## Damping and the shock limit of a suspended mass

**The statement and its premises.** A proof mass is tied to its package by a linear spring and moves along one axis with natural angular frequency $\omega_0$. Let $z$ be its displacement relative to the package. Let $a(t)$ be the acceleration of the package measured from free fall, so that $z=0$ is the equilibrium in flight. We count the lag of the mass, $x=-z$, as positive. There are three premises.

1. The mass rests at $x=0$ until the pulse begins at $t=0$, and it meets no stop.
2. The pulse is one-signed and has a single hump: $a\ge 0$ does not decrease before its maximum $a_0$ and does not increase after it. Its area $\Delta v=\int a\,dt$ is finite.
3. The suspension is undamped.

Under these premises, at all times,

$$|z|\le B_0=\min\left(\frac{2a_0}{\omega_0^2},\ \frac{\Delta v}{\omega_0}\right).\tag{1}$$

These comments keep the first two premises and drop the third. In its place we take a drag force proportional to the velocity of the mass relative to the package, with a constant damping ratio $0\le\zeta<1$:

$$\ddot x+2\zeta\omega_0\dot x+\omega_0^2x=a(t).\tag{2}$$

**Where "undamped" enters the proof.** Let $G(u)$ be the displacement a time $u$ after a unit velocity kick, and let $S(u)=\int_0^uG(u')\,du'$ be the response to a unit step of acceleration. Linearity and the start from rest give Duhamel's integral,

$$x(t)=\int_0^tG(t-t')\,a(t')\,dt'.\tag{3}$$

The weight $a$ is not negative, and its integral up to $t$ is at most $\Delta v$. Since $G(0)=0$, the extremes of $G$ obey $\min G\le0\le\max G$. Hence

$$\Delta v\,\min G\le x(t)\le\Delta v\,\max G.\tag{4}$$

For the other branch, cut the pulse into horizontal slices of thickness $db$. The slice at level $b$ is present at the times when $a>b$. For a single hump these times form one interval, so each slice is a rectangular pulse. The part of it that has acted by the time $t$ covers the delays $u=t-t'$ from some $u_1(b)$ to some $u_2(b)\ge u_1(b)$, with $u_1=u_2$ if the slice has not begun. Adding the slices gives

$$x(t)=\int_0^{a_0}\left[S(u_2)-S(u_1)\right]db.\tag{5}$$

Thus $x$ is at most $a_0$ times the largest rise of $S$ from an earlier to a later argument, and $-x$ is at most $a_0$ times its largest fall.

Neither (4) nor (5) has used the value of $\zeta$. The third premise enters at the last step, when one inserts

$$G=\frac{\sin\omega_0u}{\omega_0},\qquad S=\frac{1-\cos\omega_0u}{\omega_0^2}.$$

This $G$ swings between $\pm1/\omega_0$, and this $S$ rises and falls by $2/\omega_0^2$, which proves (1). To drop the premise we need four new numbers: the maximum and minimum of $G$, and the largest rise and fall of $S$.

**The extremes of the damped kick response.** Write $w=\sqrt{1-\zeta^2}$ and $\omega_d=w\omega_0$. The free solution of (2) with $G(0)=0$ and $\dot G(0)=1$ is

$$G(u)=\frac{e^{-\zeta\omega_0u}\sin\omega_du}{\omega_d}.$$

Each half period repeats the preceding one, inverted and scaled:

$$G\left(u+\frac{\pi}{\omega_d}\right)=-q\,G(u),\qquad q=e^{-\pi\zeta/w}.\tag{6}$$

The maximum therefore lies in the first lobe and the minimum in the second. The slope of $G$ vanishes where $w\cos\omega_du=\zeta\sin\omega_du$, first at $\omega_du=\arccos\zeta$. There $\sin\omega_du=w$, which cancels the $w$ in the denominator, so that

$$\max G=\frac{F_v}{\omega_0},\qquad\min G=-\frac{qF_v}{\omega_0},\qquad F_v=\exp\left(-\frac{\zeta\arccos\zeta}{w}\right).\tag{7}$$

**The rise and fall of the damped step response.** Integration of $G$ gives

$$\omega_0^2S(u)=1-e^{-\zeta\omega_0u}\left(\cos\omega_du+\frac{\zeta}{w}\sin\omega_du\right).$$

This function is monotonic between the zeros of $G$, which lie at $u=n\pi/\omega_d$ with $n=0,1,2,\dots$ At those points it takes the values $1-(-q)^n$, that is $0$, $1+q$, $1-q^2$, and so on. Its largest rise is the first one, of height $1+q$. A fall cannot end before the first maximum, and from that maximum on the function stays at or above $1-q^2$. Its largest fall is therefore

$$(1+q)-(1-q^2)=q(1+q).$$

**The limit with damping.** In both branches the bound on the return swing is $q$ times the bound on the lag. Inserting the four numbers into (4) and (5) gives, for premises 1 and 2 and $0\le\zeta<1$,

$$-qB\le x(t)\le B,\qquad B=\min\left(\frac{2a_0}{\omega_0^2}F_a,\ \frac{\Delta v}{\omega_0}F_v\right),\qquad F_a=\frac{1+q}{2}.\tag{8}$$

At $\zeta=0$ we have $q=F_a=F_v=1$ and recover (1). For $\zeta>0$ all three factors are below one. So (1) remains true with damping, but the permitted interval shrinks and becomes lopsided about the rest position.

None of the factors can be lowered. A rectangular pulse of height $a_0$ and length $\pi/\omega_d$ reaches $x=(1+q)a_0/\omega_0^2$ at its end and $x=-q(1+q)a_0/\omega_0^2$ half a period later. A pulse that is narrowed at fixed area has a response that tends to $\Delta v\,G(t)$, and so approaches both ends of (4).

**The first correction is the same on both branches.** Use $\zeta/w=\zeta+O(\zeta^3)$ and $\arccos\zeta=\pi/2-\zeta+O(\zeta^3)$. The exponent of $q$ is then $-\pi\zeta+O(\zeta^3)$, and that of $F_v$ is $-\pi\zeta/2+\zeta^2+O(\zeta^3)$. It follows that

$$F_a=1-\frac{\pi}{2}\zeta+\frac{\pi^2}{4}\zeta^2+O(\zeta^3),$$

$$F_v=1-\frac{\pi}{2}\zeta+\left(1+\frac{\pi^2}{8}\right)\zeta^2+O(\zeta^3).$$

The linear terms agree, so the correction can be taken outside the minimum:

$$B=B_0\left[1-\frac{\pi}{2}\zeta+O(\zeta^2)\right],\qquad qB=B_0\left[1-\frac{3\pi}{2}\zeta+O(\zeta^2)\right].\tag{9}$$

The two branches reach the coefficient $\pi/2$ by different routes. After a kick the maximum comes a quarter period later, and the whole displacement has decayed by the fraction $\pi\zeta/2$. After a step it comes half a period later, when the oscillation has decayed by $\pi\zeta$. The oscillation supplies half of that maximum, however, and the static deflection that supplies the other half does not decay.

The branches of (8) meet at

$$\frac{\omega_0\Delta v}{a_0}=\frac{2F_a}{F_v}=2\left[1+\left(\frac{\pi^2}{8}-1\right)\zeta^2+O(\zeta^3)\right].$$

Below this value the velocity branch is the smaller one, and above it the acceleration branch. To first order, damping does not move the dividing point.

Both quadratic terms in $F_a$ and $F_v$ are positive. For small $\zeta>0$ the truncated expression $B_0(1-\pi\zeta/2)$ therefore lies below $B$, and the pulses that reach or approach $B$ exceed it. Equation (9) measures the correction, while (8) is the inequality that holds.

**A short symmetric pulse follows the limit.** A correction to a bound need not be the correction to the response under a given pulse, so that needs its own calculation. To first order $G=(1-\zeta\omega_0u)\sin(\omega_0u)/\omega_0$. Let the undamped response have its first maximum $x_m$ at the time $t_m$. Since $\dot x=0$ there, a shift of $t_m$ by $O(\zeta)$ changes the height at second order. By (3) the first-order change is

$$\delta x_m=-\zeta\int_0^{t_m}a(t')\,(t_m-t')\sin\omega_0(t_m-t')\,dt'.\tag{10}$$

Take a single hump that is symmetric about $t_c$ and has a duration $\tau<\pi/\omega_0$. Each slice is a rectangle of length $L\le\tau$ centred on $t_c$. Its undamped response rises while the slice acts, and afterwards is proportional to $\sin(\omega_0L/2)\sin\omega_0(t-t_c)$. All slices, and hence their sum, have their first maximum at $t_m=t_c+\pi/(2\omega_0)$. With $s=t'-t_c$,

$$x_m=\frac{1}{\omega_0}\int a\cos\omega_0s\,ds,\qquad\delta x_m=-\zeta\int a\left(\frac{\pi}{2\omega_0}-s\right)\cos\omega_0s\,ds.$$

The term odd in $s$ integrates to zero. This leaves $\delta x_m/x_m=-\pi\zeta/2$, the same relative change as in the limit.

**To first order in $\zeta$, a long half-sine pulse has its first maximum lowered less.** Let $a=a_0\sin(\pi t/\tau)$ for $0\le t\le\tau$, so that $\Delta v=2a_0\tau/\pi$. Define $\theta=\omega_0t$ and $r=\pi/(\omega_0\tau)$, with $r\ne1$. During the pulse the solution of (2) from rest is $x=(a_0/\omega_0^2)\,Y(\theta)$, where

$$Y=\frac{(1-r^2)\sin r\theta-2\zeta r\cos r\theta+re^{-\zeta\theta}\left[2\zeta\cos w\theta+\dfrac{r^2-1+2\zeta^2}{w}\sin w\theta\right]}{(1-r^2)^2+4\zeta^2r^2}.\tag{11}$$

After the pulse, $Y(\theta)$ is replaced by $Y(\theta)+Y(\theta-\pi/r)$, because a second sine started at $t=\tau$ cancels the first. Expansion of (11) in $\zeta$ gives

$$Y=\frac{\sin r\theta-r\sin\theta}{1-r^2}+\zeta\left[\frac{r\theta\sin\theta}{1-r^2}-\frac{2r(\cos r\theta-\cos\theta)}{(1-r^2)^2}\right]+O(\zeta^2).$$

For $r<1$ the first undamped maximum falls inside the pulse, at $\theta=2\pi/(1+r)$. There $\cos r\theta=\cos\theta$ and $\sin\theta=-\sin r\theta$. The undamped curvature $Y''=-r\sin(r\theta)/(1-r)$ is negative there, so this maximum persists for $\zeta$ below a threshold that depends on $r$. For $\zeta\to0$ at fixed $r$ its height is

$$x_m=\frac{a_0}{\omega_0^2}\,\frac{\sin[2\pi r/(1+r)]}{1-r}\left[1-\frac{2\pi r}{(1+r)^2}\zeta+O(\zeta^2)\right].\tag{12}$$

Since $4r<(1+r)^2$, the coefficient of $\zeta$ is smaller in size than $\pi/2$. For $r>1$ the pulse is short and symmetric in the sense of the preceding comment, and the integral for $x_m$ gives

$$x_m=\frac{a_0}{\omega_0^2}\,\frac{2r\cos(\pi/2r)}{r^2-1}\left[1-\frac{\pi}{2}\zeta+O(\zeta^2)\right].\tag{13}$$

**The size of the correction in a dropped phone.** Take a model silicon accelerometer with $\omega_0/2\pi$ = 5 kHz, whose package moves rigidly with the phone and whose axis is vertical. The phone falls from rest through $H$ = 1 m, with $g$ = 9.81 m/s², onto a hard floor. With an assumed coefficient of restitution $\varepsilon$ = 0.5, we take the pulse area to be

$$\Delta v=(1+\varepsilon)\sqrt{2gH},$$

which is 6.64 m/s. The pulse is a half sine with an assumed duration of either 0.05 ms or 0.4 ms. The assumed damping ratio is $\zeta$ = 0.05. All the results below belong to this model.

| Quantity | Short contact | Long contact |
|---|---|---|
| $\tau$ (ms) | 0.05 | 0.4 |
| $a_0/g$ | 2.13 × 10⁴ | 2660 |
| $r$ | 2 | 0.250 |
| $\omega_0\Delta v/a_0$ | 1 | 8 |
| Smaller branch | velocity | acceleration |
| Undamped limit $B_0$ (µm) | 211.5 | 52.9 |
| $B$ to first order, from (9) (µm) | 194.9 | 48.7 |
| $B$ from (8) (µm) | 196.0 | 49.0 |
| Return limit $qB$ (µm) | 167.5 | 41.9 |
| Undamped $x_m$ (µm) | 199.4 | 33.5 |
| $x_m$ to first order, from (13) or (12) (µm) | 183.7 | 31.8 |
| $x_m$ by maximising the solution (11) (µm) | 184.8 | 32.0 |

The first correction lowers the limit by 7.85 % for either contact. The full factors lower it by 7.33 % for the short contact and 7.28 % for the long one. The return limit lies below $B_0$ by 20.8 % and 20.8 % respectively, against a first-order value of 23.6 %.

For both damped pulses the first maximum is the largest displacement. Damping lowers it by 7.33 % for the short contact and by 4.49 % for the long one, where (12) gives 5.03 %. For the short contact the damping correction $B_0-B$ is larger than the remaining gap $B-x_m$ between limit and peak. For the long contact the gap is the larger of the two: there the shape of the pulse matters more than the damping does.

The plot below shows the limits $B_0$ and $B$ and the first maximum $x_m$ of the half sine, from (12) and (13), against $\omega_0\Delta v/a_0=2\omega_0\tau/\pi$, at fixed $\Delta v$ = 6.64 m/s and $\omega_0/2\pi$ = 5 kHz and with $\zeta$ = 0.05 for the damped curves. The two points are the short and the long contact, obtained by maximising (11). For the shortest pulses the peak approaches the limit and damping lowers both by nearly the same fraction, while beyond the meeting of the branches the peak stays well below the limit, with or without damping.

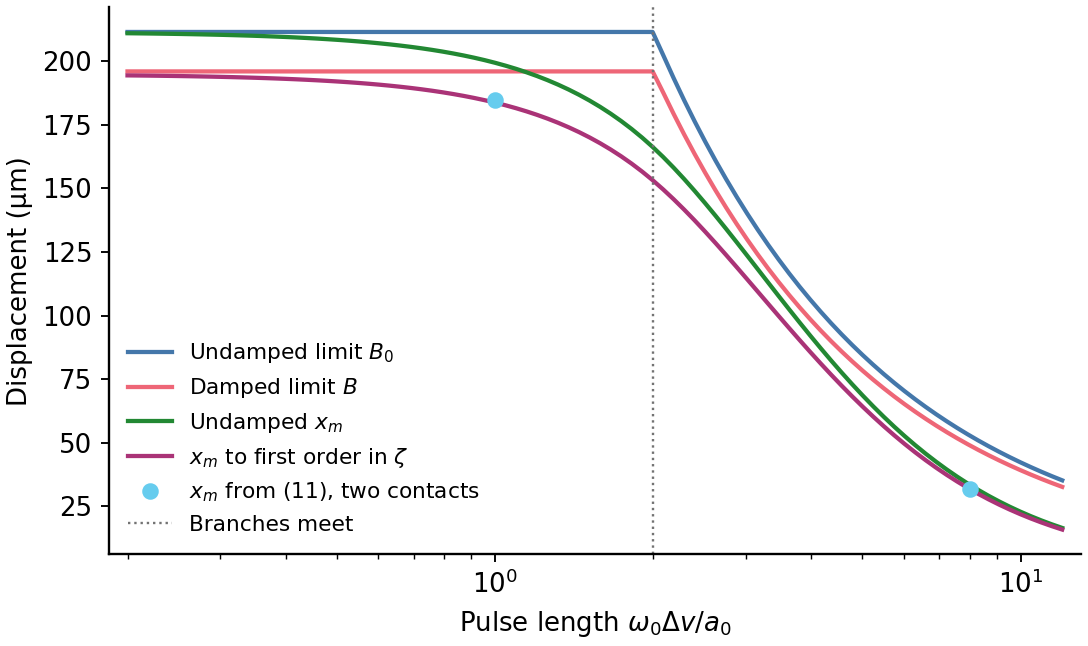

**How the correction grows with the damping.** The factors depend on $\zeta$ and not on the drop. Here they are for the value above and three further assumed values.

| $\zeta$ | $1-\pi\zeta/2$ | $F_a$ | $F_v$ | $q$ |
|---|---|---|---|---|
| 0.01 | 0.9843 | 0.9845 | 0.9845 | 0.9691 |
| 0.05 | 0.9215 | 0.9272 | 0.9267 | 0.8545 |
| 0.2 | 0.6858 | 0.7633 | 0.7561 | 0.5266 |
| 0.7 | -0.0996 | 0.5230 | 0.4586 | 0.0460 |

The linear factor lies below both full factors in every row. In the last row it is negative, while (8) gives a limit of about half the undamped one and a return limit below a twentieth of $B$.

**What the correction means for a stop.** A free travel greater than $B$ on the lag side and greater than $qB$ on the return side guarantees that the mass touches neither stop. Suppose instead that the model has an assumed free travel of 2 µm on each side. The motion obeys (2) until the first contact, and at $\zeta$ = 0.05 both computed peaks exceed this travel more than tenfold. The mass therefore reaches the stop in both drops, with this damping as without it, and the tabulated peaks are the travel that the linear suspension would need in order to stay clear.